# Vacancy time and the arrest of silyl and germyl decomposition

## Premises

**Student:** A surface carries adsorbed silyl or germyl groups, and each can lose two hydrogen atoms in irreversible steps. If nothing runs backwards, why shouldn't every group end as the monohydride?

**Lecturer:** Because each step consumes a vacant site, and neither step returns one. We can turn that into a criterion and compute the final composition. Write X for Si or Ge and $\ast$ for a vacant site. The steps are

$$\mathrm{XH_3}+\ast\;\xrightarrow{k_1}\;\mathrm{XH_2}+\mathrm{H},\qquad \mathrm{XH_2}+\ast\;\xrightarrow{k_2}\;\mathrm{XH}+\mathrm{H},$$

with every species adsorbed. Let $A$, $B$, $C$, $\theta$ and $V$ be the fractions of sites that hold XH₃, XH₂, XH, a hydrogen atom and nothing, respectively. We adopt four premises.

1. The surface has a fixed number of equivalent sites. Each fragment and each adsorbed hydrogen atom occupies one site.
2. The two irreversible steps are the whole mechanism. There is no adsorption, desorption or recombination, and XH does not react further.
3. The adsorbed layer stays randomly mixed, so a site next to a fragment is vacant with probability $V$. The temperature is constant, and the rate constants $k_1$ and $k_2$ are positive and independent of coverage.
4. At $t=0$ we have $A=A_0>0$, $V=V_0>0$ and $B=C=0$. The remaining sites hold hydrogen, $\theta_0=1-A_0-V_0$.

**Student:** Each step has two products. Why does it need one vacancy and not two?

**Lecturer:** The daughter fragment keeps the site of its parent, so the departing hydrogen atom is the one product that needs a new site. If a site has $z$ neighbours, an XH₃ group has on average $zV$ vacant ones, by premise 3. The number of first steps per site and per unit time is therefore proportional to $AV$. Absorbing $z$ into the rate constants, which have the unit s⁻¹, we get the rates $k_1AV$ and $k_2BV$. Adding up what each step makes and consumes gives

$$\begin{aligned}
\frac{dA}{dt}&=-k_1AV, &\qquad \frac{dB}{dt}&=(k_1A-k_2B)V,\\
\frac{dC}{dt}&=k_2BV, &\qquad \frac{d\theta}{dt}&=(k_1A+k_2B)V,\\
\frac{dV}{dt}&=-(k_1A+k_2B)V.
\end{aligned}\tag{1}$$

## What is conserved

**Student:** That is five coupled nonlinear equations. How many of them are independent?

**Lecturer:** Two, because there are three conservation laws. The five right-hand sides add to zero, which conserves sites. The first three add to zero, which conserves the X atoms of the fragments. The combination $3\mathit{A}+2B+C+\theta$ also has zero derivative, which conserves hydrogen. With the initial values,

$$\begin{aligned}
A+B+C+\theta+V&=1,\\
A+B+C&=A_0,\\
3\mathit{A}+2B+C+\theta&=3A_0+\theta_0.
\end{aligned}\tag{2}$$

Subtracting the second line from the third gives $\theta=\theta_0+2A_0-2\mathit{A}-B$. Subtracting the second from the first gives $V=1-A_0-\theta$. Insert the expression for $\theta$ and use $1-A_0-\theta_0=V_0$:

$$V=V_0-2A_0+2\mathit{A}+B.\tag{3}$$

**Student:** The signs look wrong. Equation (3) says that more fragments mean more vacancies, although fragments occupy sites.

**Lecturer:** The total number of fragments is fixed at $A_0$, so a large $2\mathit{A}+B$ means that little has reacted. Each XH₃ needs two more vacancies to become XH, and each XH₂ needs one. Thus $2\mathit{A}+B$ is the outstanding demand for vacancies and $V$ is the supply. Either step lowers both by one site, which leaves their difference unchanged. I call that difference the deficit,

$$D\equiv 2A_0-V_0=2\mathit{A}+B-V.\tag{4}$$

**Student:** Then we are finished. If $D>0$, the demand cannot fall to zero without making $V$ negative.

**Lecturer:** That excludes complete conversion, once we have shown that $V$ stays nonnegative. It does not tell us how the unmet demand is divided between XH₃ and XH₂, or how fast the final state is approached. For those we have to solve (1).

## The vacancy time

**Lecturer:** Every right-hand side in (1) contains the factor $V$. To remove it, define the vacancy time

$$\tau(t)=\int_0^t V(t')\,dt',\qquad d\tau=V\,dt.\tag{5}$$

Since $V$ is a pure number, $\tau$ has the unit of time.

**Student:** You are about to divide by $V$, and you have just told me that the vacancies may run out. Isn't that a division by zero?

**Lecturer:** It would be if $V$ vanished at a finite time, so let us prove that it does not. The equations for $V$ and $A$ each have the form $dy/dt=-g(t)\,y$. Along any solution, therefore,

$$V(t)=V_0\exp\!\left[-\int_0^t(k_1A+k_2B)\,dt'\right],\qquad A(t)=A_0e^{-k_1\tau(t)},\tag{6}$$

and both are positive. The equation for $B$ can be written as

$$\frac{d}{dt}\left(Be^{k_2\tau}\right)=k_1AV\,e^{k_2\tau}.$$

Its right-hand side is positive and $B$ starts at zero, so $B>0$ for $t>0$. Then $C$ and $\theta$ increase, by (1). All five coverages are nonnegative and add to 1, so each lies between 0 and 1.

A system of differential equations with polynomial right-hand sides has a unique solution, and that solution continues for as long as it stays bounded. Ours therefore exists for all $t\ge0$. The integral in (6) is finite at every finite time, so $V(t)>0$. Hence $\tau(t)$ increases strictly and can be inverted.

**Student:** Then the chain rule gives $d/dt=V\,d/d\tau$, and the factor cancels.

**Lecturer:** Yes, and the fragment equations become linear with constant coefficients:

$$\frac{dA}{d\tau}=-k_1A,\qquad \frac{dB}{d\tau}=k_1A-k_2B,\qquad \frac{dC}{d\tau}=k_2B.\tag{7}$$

The first has the solution

$$A(\tau)=A_0e^{-k_1\tau}.\tag{8}$$

Multiply the second by $e^{k_2\tau}$ to obtain $d(Be^{k_2\tau})/d\tau=k_1A_0e^{(k_2-k_1)\tau}$. Integration from $B(0)=0$ gives, for $k_1\ne k_2$,

$$B(\tau)=k_1A_0\int_0^\tau e^{-k_1\sigma}e^{-k_2(\tau-\sigma)}\,d\sigma=A_0\,\frac{k_1}{k_2-k_1}\left(e^{-k_1\tau}-e^{-k_2\tau}\right).\tag{9}$$

The monohydride follows from $C=A_0-A-B$:

$$C(\tau)=A_0\left[1-\frac{k_2e^{-k_1\tau}-k_1e^{-k_2\tau}}{k_2-k_1}\right].\tag{10}$$

**Student:** Those denominators vanish for equal rate constants.

**Lecturer:** The integral in (9) still holds. Its integrand is then the constant $e^{-k_1\tau}$, so $B=A_0k_1\tau e^{-k_1\tau}$, and $C$ again follows by subtraction. In either case $A$ and $B$ are positive for $\tau>0$ and tend to zero as $\tau\to\infty$.

## Returning to laboratory time

**Student:** I think the argument is circular. You solved for everything in terms of $\tau$, but $\tau$ is defined by $V(t)$, which we don't know.

**Lecturer:** Equation (3) breaks the circle, because it gives the vacancy coverage as a known function of $\tau$. Call that function $W$, so that $V(t)=W(\tau(t))$. With (8) and (9),

$$W(\tau)=2\mathit{A}(\tau)+B(\tau)-D=A_0\,\frac{(2k_2-k_1)e^{-k_1\tau}-k_1e^{-k_2\tau}}{k_2-k_1}-D.\tag{11}$$

The first form also covers $k_1=k_2$. Now $d\tau/dt=W(\tau)$ is a separable equation in one unknown, and its solution is

$$t(\tau)=\int_0^\tau\frac{d\sigma}{W(\sigma)}.\tag{12}$$

Equations (8) to (12) solve the problem in parametric form. Choose $\tau$, evaluate the coverages, and find from (12) the time at which the surface has them. The nonlinearity of (1) is now contained in this one integral.

## The arrest

**Student:** But now you have contradicted yourself. Equations (8) to (10) give $A\to0$, $B\to0$ and $C\to A_0$ as $\tau\to\infty$, and they don't contain $V_0$ at all. That is complete conversion.

**Lecturer:** You have assumed that $t\to\infty$ implies $\tau\to\infty$. We must find which values of $\tau$ the surface reaches. The function $W$ is defined for all $\tau\ge0$, and (7) gives

$$\frac{dW}{d\tau}=-2k_1A+(k_1A-k_2B)=-(k_1A+k_2B)<0.\tag{13}$$

So $W$ falls strictly, from $W(0)=V_0$ towards the limit $-D$.

Take any $\tau_1$ with $W(\tau_1)>0$. The integrand of (12) is at most $1/W(\tau_1)$ between 0 and $\tau_1$, so this value is reached in a time no longer than $\tau_1/W(\tau_1)$. A value with $W\le0$ is not reached at any finite time, because we proved that $V(t)>0$. The surface therefore passes through those values of $\tau$ at which $W$ is positive, and through no others.

Now let $D>0$. The continuous, strictly falling function $W$ starts positive and has a negative limit. By the intermediate value theorem it has a zero, and by monotonicity the zero is unique. Call it $\tau_{\mathrm a}$, and mark the coverages there with the same subscript:

$$W(\tau_{\mathrm a})=0,\qquad\text{that is,}\qquad 2A_{\mathrm a}+B_{\mathrm a}=2A_0-V_0.\tag{14}$$

As $t\to\infty$, the vacancy time rises to the finite limit $\tau_{\mathrm a}$. Equations (8) and (9) then give $A_{\mathrm a}>0$ and $B_{\mathrm a}>0$, so $C_{\mathrm a}<A_0$. This is the arrest. Using $V_0=1-A_0-\theta_0$, we can write its condition in two ways:

$$\boxed{\,V_0<2A_0\quad\Longleftrightarrow\quad\theta_0>1-3A_0\,}\tag{15}$$

**Student:** So at what time does the reaction stop?

**Lecturer:** At no finite time, since $V(t)$ stays positive. Arrest means that the composition converges to a state short of complete conversion. The last equation of (1) gives the rate of approach:

$$-\frac{d\ln V}{dt}=k_1A+k_2B\;\longrightarrow\;\lambda=k_1A_{\mathrm a}+k_2B_{\mathrm a}>0.\tag{16}$$

The vacancies thus decay exponentially at late times, and the time needed for a tenfold drop tends to $(\ln10)/\lambda$. The quantity $\tau_{\mathrm a}$ is the area under the curve $V(t)$, by (5), and is not a stopping time.

## The composition of the arrested layer

**Student:** Suppose $A_0<V_0<2A_0$. There are enough vacancies for every XH₃ to lose its first hydrogen atom. Surely the trihydride, at least, disappears.

**Lecturer:** It does not, because $A_{\mathrm a}=A_0e^{-k_1\tau_{\mathrm a}}$ is positive for finite $\tau_{\mathrm a}$. As soon as some XH₂ exists, the second step draws on the same vacancies as the first. To see what decides the outcome, put $s=k_1\tau$ and $\rho=k_2/k_1$. Dividing (14) by $A_0$ and using (11) gives

$$\frac{(2\rho-1)e^{-s_{\mathrm a}}-e^{-\rho s_{\mathrm a}}}{\rho-1}=2-\frac{V_0}{A_0}.\tag{17}$$

For $\rho=1$ the left-hand side is $(2+s_{\mathrm a})e^{-s_{\mathrm a}}$. The root $s_{\mathrm a}$ is fixed by the two ratios $\rho$ and $V_0/A_0$. By (8) to (10), so are the final fractions $A_{\mathrm a}/A_0$, $B_{\mathrm a}/A_0$ and $C_{\mathrm a}/A_0$. The final hydrogen coverage is $\theta_{\mathrm a}=1-A_0$, from (2) with $V=0$.

**Student:** Then I would run the reaction at a higher temperature and push it through.

**Lecturer:** Within our premises you cannot, because (15) contains no rate constant. Multiplying both constants by one factor shortens all times by that factor and leaves (17) unchanged. Changing their ratio does change the yield of XH, but within fixed bounds. Combine (14) with $A_{\mathrm a}+B_{\mathrm a}+C_{\mathrm a}=A_0$, eliminating first $A_{\mathrm a}$ and then $B_{\mathrm a}$:

$$C_{\mathrm a}=\frac{V_0-B_{\mathrm a}}{2}=V_0-A_0+A_{\mathrm a}.\tag{18}$$

We know that $A_{\mathrm a}$ and $B_{\mathrm a}$ are positive, and $C_{\mathrm a}$ is positive because $dC/d\tau=k_2B>0$. Hence

$$\max(0,\,V_0-A_0)<C_{\mathrm a}<\frac{V_0}{2}.\tag{19}$$

**Student:** Those bounds could be loose. Can the kinetics come close to them?

**Lecturer:** It can come arbitrarily close to either. In the integral (9), replace $e^{-k_1\sigma}$ by its upper bound 1. This gives $B<A_0k_1/k_2=A_0/\rho$. As $\rho\to\infty$, therefore, $B_{\mathrm a}\to0$, and (18) gives $C_{\mathrm a}\to V_0/2$.

For the other bound, use $dC/d\tau=k_2B<k_2A_0$, which integrates to $C_{\mathrm a}<\rho A_0s_{\mathrm a}$. Multiply by $A_{\mathrm a}=A_0e^{-s_{\mathrm a}}$ and use the fact that $se^{-s}$ has the maximum $1/e$:

$$A_{\mathrm a}C_{\mathrm a}<\frac{\rho A_0^2}{e}.$$

As $\rho\to0$ this product vanishes, while (18) holds the difference $C_{\mathrm a}-A_{\mathrm a}$ at $V_0-A_0$. The smaller of the two coverages must then tend to zero, so $C_{\mathrm a}\to\max(0,\,V_0-A_0)$.

## When the vacancies suffice

**Student:** You have shown that a deficit causes arrest. Could the reaction also arrest without one, say at $V_0=2A_0$, where the vacancies still run out?

**Lecturer:** No. For $D\le0$, equation (11) makes $W$ positive at every finite $\tau$. Every value of $\tau$ is then reached, so $\tau\to\infty$ and $C\to A_0$. Condition (15) is thus necessary as well as sufficient.

For $D<0$ the vacancy coverage tends to $V_0-2A_0>0$. Since $V>|D|$ throughout, $\tau\ge|D|t$, and the exponentials in (8) and (9) decay at least exponentially in laboratory time.

For $D=0$ we have $V=2\mathit{A}+B$, and (1) gives

$$\frac{d}{dt}\frac1V=\frac{k_1A+k_2B}{2\mathit{A}+B}=\frac{k_1+k_2\,B/A}{2+B/A}.$$

If $k_2>k_1$, equations (8) and (9) give $B/A\to k_1/(k_2-k_1)$, and the right-hand side tends to $k_1$. If $k_2\le k_1$, then $B/A$ grows without bound, and the right-hand side tends to $k_2$. The limit is the smaller constant, $k_{\min}$, in both cases. By l'Hôpital's rule $(1/V)/t$ has the same limit, so

$$V\sim\frac{1}{k_{\min}t}\qquad(t\to\infty,\;V_0=2A_0).\tag{20}$$

At the threshold the conversion goes to completion, but the remaining demand $2\mathit{A}+B$ decays as $1/t$.

## A check in laboratory time

**Student:** I would trust the finite limit of $\tau$ more if I saw it come out of (1) without your change of variable.

**Lecturer:** Take $k_2=k_1/2$ and $D>0$. Then $k_1A+k_2B=k_2(2\mathit{A}+B)=k_2(V+D)$ by (4), and the vacancy equation closes on itself:

$$\frac{dV}{dt}=-k_2V(V+D).$$

The reciprocal $w=1/V$ obeys the linear equation $dw/dt=k_2(1+Dw)$, whose solution is $w=(1/V_0+1/D)e^{k_2Dt}-1/D$. Using $V_0+D=2A_0$ and inverting, we find

$$V(t)=\frac{DV_0}{2A_0e^{k_2Dt}-V_0}.$$

Multiply numerator and denominator by $e^{-k_2Dt}$. The numerator is then the derivative of the denominator divided by $k_2$, so

$$\int_0^tV\,dt'=\frac1{k_2}\ln\frac{2A_0-V_0e^{-k_2Dt}}{D}\;\longrightarrow\;\frac1{k_2}\ln\frac{2A_0}{D}.$$

**Student:** And in (11) the coefficient $2k_2-k_1$ vanishes, leaving $W=2A_0e^{-k_2\tau}-D$. Its zero is that same logarithm. Equation (16) gives $\lambda=k_2(2A_{\mathrm a}+B_{\mathrm a})=k_2D$, which is the late decay rate of your $V(t)$. The two routes agree.

## Germyl on partly hydrogenated Ge(100)

**Lecturer:** Now let X be Ge, and represent Ge(100) at 400 K by a model surface that obeys the four premises. Start with a GeH₃ coverage $A_0$ = 0.25 and a hydrogen coverage $\theta_0$ = 0.45, which leave $V_0$ = 0.30. For the rate constants assume the Arrhenius form

$$k_i=\nu\,e^{-E_i/k_{\mathrm B}T},$$

where $k_{\mathrm B}$ is Boltzmann's constant and $T$ the temperature. Take an assumed common prefactor $\nu$ = 1 × 10¹³ s⁻¹ and assumed barriers $E_1$ = 1.10 eV and $E_2$ = 1.15 eV. The times and fragment coverages that follow from these parameters are results for the model surface.

**Student:** The demand is $2A_0$ = 0.50, so the deficit is $D$ = 0.20 and the reaction must arrest. Before using your barriers, I can say from (19) that the final GeH coverage lies between 0.050 and 0.15.

**Lecturer:** The barriers select a value in that interval. They give $k_1$ = 0.138 s⁻¹ and $k_2$ = 0.0324 s⁻¹, so $\rho$ = 0.234. The root of (17) is $s_{\mathrm a}$ = 2.43, which corresponds to $\tau_{\mathrm a}$ = 17.6 s. To follow the approach, we solve (11) for the $\tau$ at which $V$ has fallen to a chosen fraction of $V_0$. The coverages then follow from (8) to (10) and (2), and the laboratory time from (12).

| $V/V_0$ | $\tau$ (s) | $t$ (s) | GeH₃, $A$ | GeH₂, $B$ | GeH, $C$ | H, $\theta$ |
|---|---|---|---|---|---|---|
| 1 | 0 | 0 | 0.25 | 0 | 0 | 0.45 |
| 1/2 | 5.72 | 27.3 | 0.113 | 0.123 | 0.0134 | 0.600 |
| 1/10 | 14.2 | 152 | 0.0349 | 0.160 | 0.0549 | 0.720 |
| 1/100 | 17.2 | 414 | 0.0232 | 0.157 | 0.0702 | 0.747 |
| $\to0$ | 17.6 | $\to\infty$ | 0.0220 | 0.156 | 0.0720 | 0.750 |

By (16) the late decay rate is $\lambda$ = 0.00810 s⁻¹, so the time for a further tenfold drop in $V$ tends to 284 s.

**Student:** So although there were more vacancies than germyl groups at the start, 8.80% of the groups remain GeH₃. Another 62.4% stop at GeH₂, the most abundant of the three fragments, and 28.8% reach GeH.

**Lecturer:** Yes. By (19), no choice of the two rate constants can raise that last share above $V_0/2A_0$, which is 60%. By (15), complete conversion of the same germyl coverage requires an initial hydrogen coverage of at most $1-3A_0$ = 0.25.

The final share of GeH climbs with the supply of vacancies, between the bounds (19), and reaches 1 only at $V_0=2A_0$; below that threshold some GeH₃ and GeH₂ always remain. The curves give the final fractions of the three fragments against $V_0/A_0$, with $\rho$ held at 0.234. Our model surface lies at $V_0/A_0$ = 1.2, near the maximum of the GeH₂ curve.

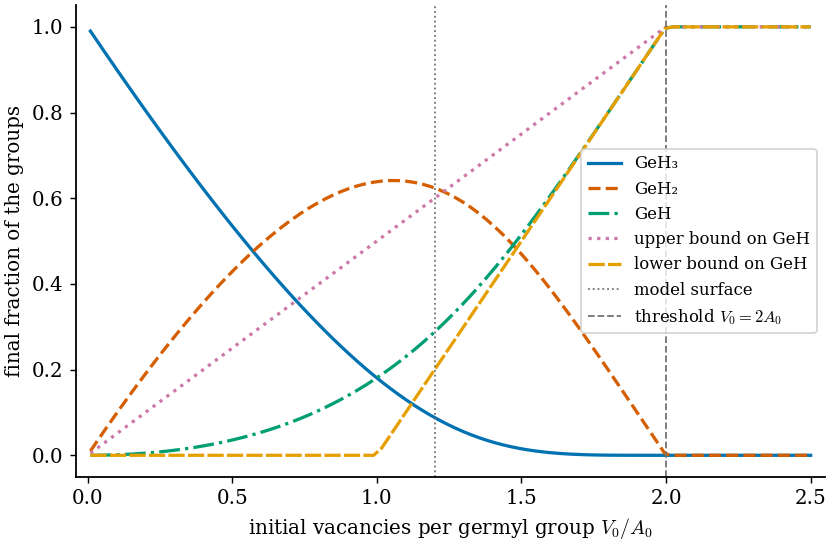

